Worked problem: quasi-saturation current and space-charge resistance in a 60 V silicon VDMOS with a narrow neck

STATEMENT

In a vertical DMOS transistor, electrons leave the surface channels, enter the n-type neck between two p-bodies, and flow down to the n+ drain. The model cell treats this path as a straight column of fixed width and doping. Quasi-saturation here means that the column, and not the channel, limits the current.

Data of the device:

• Voltage rating: 60 V
• Temperature: T = 300 K, held constant
• Donor density of the column: N = 6 × 10¹⁵ cm⁻³, fully ionised
• Conducting width between the p-body depletion layers: a = 1.5 µm
• Column length from neck mouth to n+ drain: L = 4 µm
• Summed length of all necks, measured along the stripes: Z = 50 cm
• Relative permittivity of silicon: 11.7 (compiled value, Ioffe Institute, 300 K)
• Assumed electron mobility: μ = 1200 cm²/(V s)
• Assumed saturation velocity: v_s = 10⁷ cm/s

Find:

(a) the largest current that a neutral column can carry, and the column voltage at which it is reached;
(b) the differential resistance above that current, compared with the ohmic resistance below it;
(c) the column-limited current at a column voltage V_C = 48 V, and the place of the peak field;
(d) the current gained when a higher gate voltage lowers the channel drop by 0.5 V at fixed drain-source voltage;
(e) the sensitivity of the result to the field at the neck mouth;
(f) the neck width that raises the neutral limit to 100 A.

CONVENTIONS AND PREMISES

The coordinate x runs from the neck mouth (x = 0) to the n+ drain (x = L). The potential φ rises towards the drain, and E = dφ/dx is the magnitude of the field. The field vector points towards the source, and electrons drift towards the drain. J and I are magnitudes of current density and current, and q is the positive elementary charge.

Field and current lie along x. Holes, diffusion and impact ionisation are left out. The electron velocity follows a two-piece law:

v = μE for E ≤ E_c
v = v_s for E ≥ E_c, with E_c = v_s/μ

With the data, E_c = 8.33 kV/cm. The permittivity is ε = 11.7 ε₀ = 1.04 × 10⁻¹² F/cm.

SOLUTION

(a) Neutral limit

The current density is J = q n v, where n is the electron density. In a neutral column n = N, and v cannot exceed v_s. The largest neutral current density and current are therefore

J₀ = q N v_s
I₀ = q N v_s a Z

Inserting the values:

J₀ = (1.60 × 10⁻¹⁹ C) × (6 × 10¹⁵ cm⁻³) × (10⁷ cm/s) = 9610 A/cm²

I₀/Z = J₀ a = 1.44 A/cm

I₀ = 72.1 A

The gate voltage does not appear in I₀. A stronger gate can offer more electrons, but a column that stays neutral cannot carry them away faster.

Below the limit the neutral column has a uniform field and obeys J = q N μ E. It reaches J₀ when E = E_c, at the column voltage

V₁ = E_c L = 3.33 V

(b) Space-charge resistance

For J > J₀, the relation n = J/(q v) with v ≤ v_s gives n > N. The column then holds more electrons than donors and is negatively charged. Its charge density is ρ = q(N − n), and Poisson's equation reads d²φ/dx² = −ρ/ε. Where the velocity is saturated, q n = J/v_s, so

dE/dx = (J/v_s − q N)/ε

The slope changes sign at J = J₀. Below J₀ the field falls towards the drain; above J₀ it rises towards the drain.

The right-hand side does not depend on x, so the field is a straight line:

E(x) = E(0) + (J/v_s − q N) x/ε

Integrating from 0 to L gives the column voltage:

V_C = E(0) L + (J/v_s − q N) L²/(2ε)

When the column limits the current, the model sets the entrance field to E(0) = E_c, the lowest field at which the velocity is saturated. Part (e) tests this choice. Since q N = J₀/v_s,

V_C = V₁ + r_s (J − J₀), with r_s = L²/(2 ε v_s)

Here r_s = dV_C/dJ is the differential specific resistance at fixed entrance field. Its unit is cm²/[(F/cm)(cm/s)] = Ω·cm². Its value is

r_s = 7.72 mΩ·cm²

The ohmic specific resistance of the neutral column is

r_n = L/(q N μ) = 0.347 mΩ·cm²

Dividing both by the conducting area aZ = 0.750 mm² gives the device values:

R_s = r_s/(aZ) = 1030 mΩ
R_n = r_n/(aZ) = 46.2 mΩ

Their ratio is

R_s/R_n = q N μ L/(2 ε v_s) = 22.3

At I₀ the slope resistance of the column steps up by this factor. The doping cancels from r_s, because the extra voltage comes from the extra electrons alone. More doping raises the current at which the step occurs but leaves r_s unchanged at fixed v_s.

The plot below shows the column-limited current against the column voltage for the given doping and for half of it, with a = 1.5 µm, L = 4 µm and Z = 50 cm held fixed. Both curves bend at the same voltage V₁, but the bend lies at half the current when the doping is halved. Above V₁ the two lines are parallel, with the much smaller slope 1/R_s.

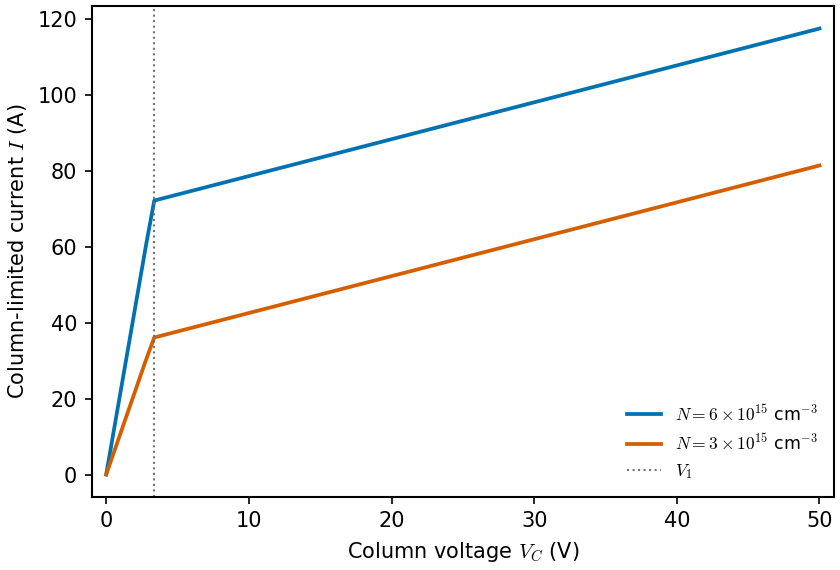

(c) Current and field at V_C = 48 V

Solving the line of part (b) for the current density:

J = J₀ + (V_C − V₁)/r_s = 1.54 × 10⁴ A/cm²

I = J a Z = 115 A

This is 1.60 times the neutral limit, at a column voltage 14.4 times V₁. The electron density is n = J/(q v_s) = 9.61 × 10¹⁵ cm⁻³, which exceeds N.

The field at the drain end follows from the straight-line profile:

E(L) = E_c + 2(V_C − V₁)/L = 232 kV/cm

To see the peak move, keep V_C fixed and let the gate hold the current at lower values. The channel now sets J, and the entrance field adjusts itself. Solving the voltage equation for it gives

E(0) = V_C/L − (J/v_s − q N) L/(2ε)

Three states at the same column voltage are:

State 1, channel-limited, J = J₀/2
I = 36.0 A; E(0) = 213 kV/cm; E(L) = 27.2 kV/cm

State 2, channel-limited, J = J₀
I = 72.1 A; E(0) = E(L) = 120 kV/cm

State 3, column-limited
I = 115 A; E(0) = 8.33 kV/cm; E(L) = 232 kV/cm

No field in the list is below E_c, so the assumption of saturated velocity is consistent in all three states. The peak sits at the neck mouth in state 1 and at the n+ drain in state 3. This shift of the peak field by mobile charge is the Kirk effect of the MOS drift region.

The list also shows how the gate loses control. Each increase in J lowers E(0). When E(0) has fallen to E_c, the column has reached its limit for this voltage.

(d) Response to the gate

Let V_ch be the drop from the source to the neck mouth. With metal and substrate resistance left out, the drain-source voltage is

V_DS = V_ch + V_C

At fixed V_DS, lowering V_ch by 0.5 V raises V_C by the same amount. Starting from state 3, the current gain is

ΔI = (0.5 V)/R_s = 0.486 A

This is 0.42 % of the current. In the ohmic range, with V_C below V₁ before and after the change, the same step gives

ΔI = (0.5 V)/R_n = 10.8 A

The neutral limit I₀ is thus independent of the gate voltage, while the column-limited current at fixed V_DS keeps a weak dependence through the channel drop.

(e) Sensitivity to the entrance field

Suppose instead that the channel supplies electrons so freely that E(0) = 0. A layer with E < E_c then forms at the neck mouth, where v = μE and

dE/dx = [J/(μE) − q N]/ε

Define u = E/E_c, j = J/J₀ and the length ℓ = ε E_c/(q N) = 89.8 nm. The equation becomes

dx = ℓ u du/(j − u)

Integrating from u = 0 to u = 1 gives the layer thickness:

x₁ = ℓ [j ln(j/(j − 1)) − 1]

The voltage across the layer is the integral of E dx:

V_a = E_c ℓ [j² ln(j/(j − 1)) − j − 1/2]

The rest of the column starts at E_c and has length L − x₁, so the total voltage is

V_C′ = V_a + E_c (L − x₁) + (J/v_s − q N)(L − x₁)²/(2ε)

At the current of state 3, x₁ = 51.0 nm and V_C′ = 46.9 V. The change from 48 V is 2.4 %.

Entrance fields between 0 and E_c give voltages between these two values. The slope dE/dx depends on E alone and is positive, so a profile that starts at a higher field is the same curve shifted towards the source, and it lies higher at every x.

(f) Neck width for a neutral limit of 100 A

With N, Z and v_s unchanged, the expression for I₀ gives

a = (100 A)/(q N v_s Z) = 2.08 µm

The wider column also lowers the space-charge resistance to r_s/(aZ) = 742 mΩ. The onset voltage V₁ stays the same, because it contains L, v_s and μ but not a.

RESULT

A neutral column carries at most I₀ = q N v_s a Z = 72.1 A. Above I₀, in the column-limited state, each further ampere costs 1.03 V, as given by R_s = L²/(2 ε v_s a Z). R_s is a slope: the quotient V_C/I in state 3 is 416 mΩ, which is smaller than R_s because most of the current is still carried by electrons whose charge the donors balance.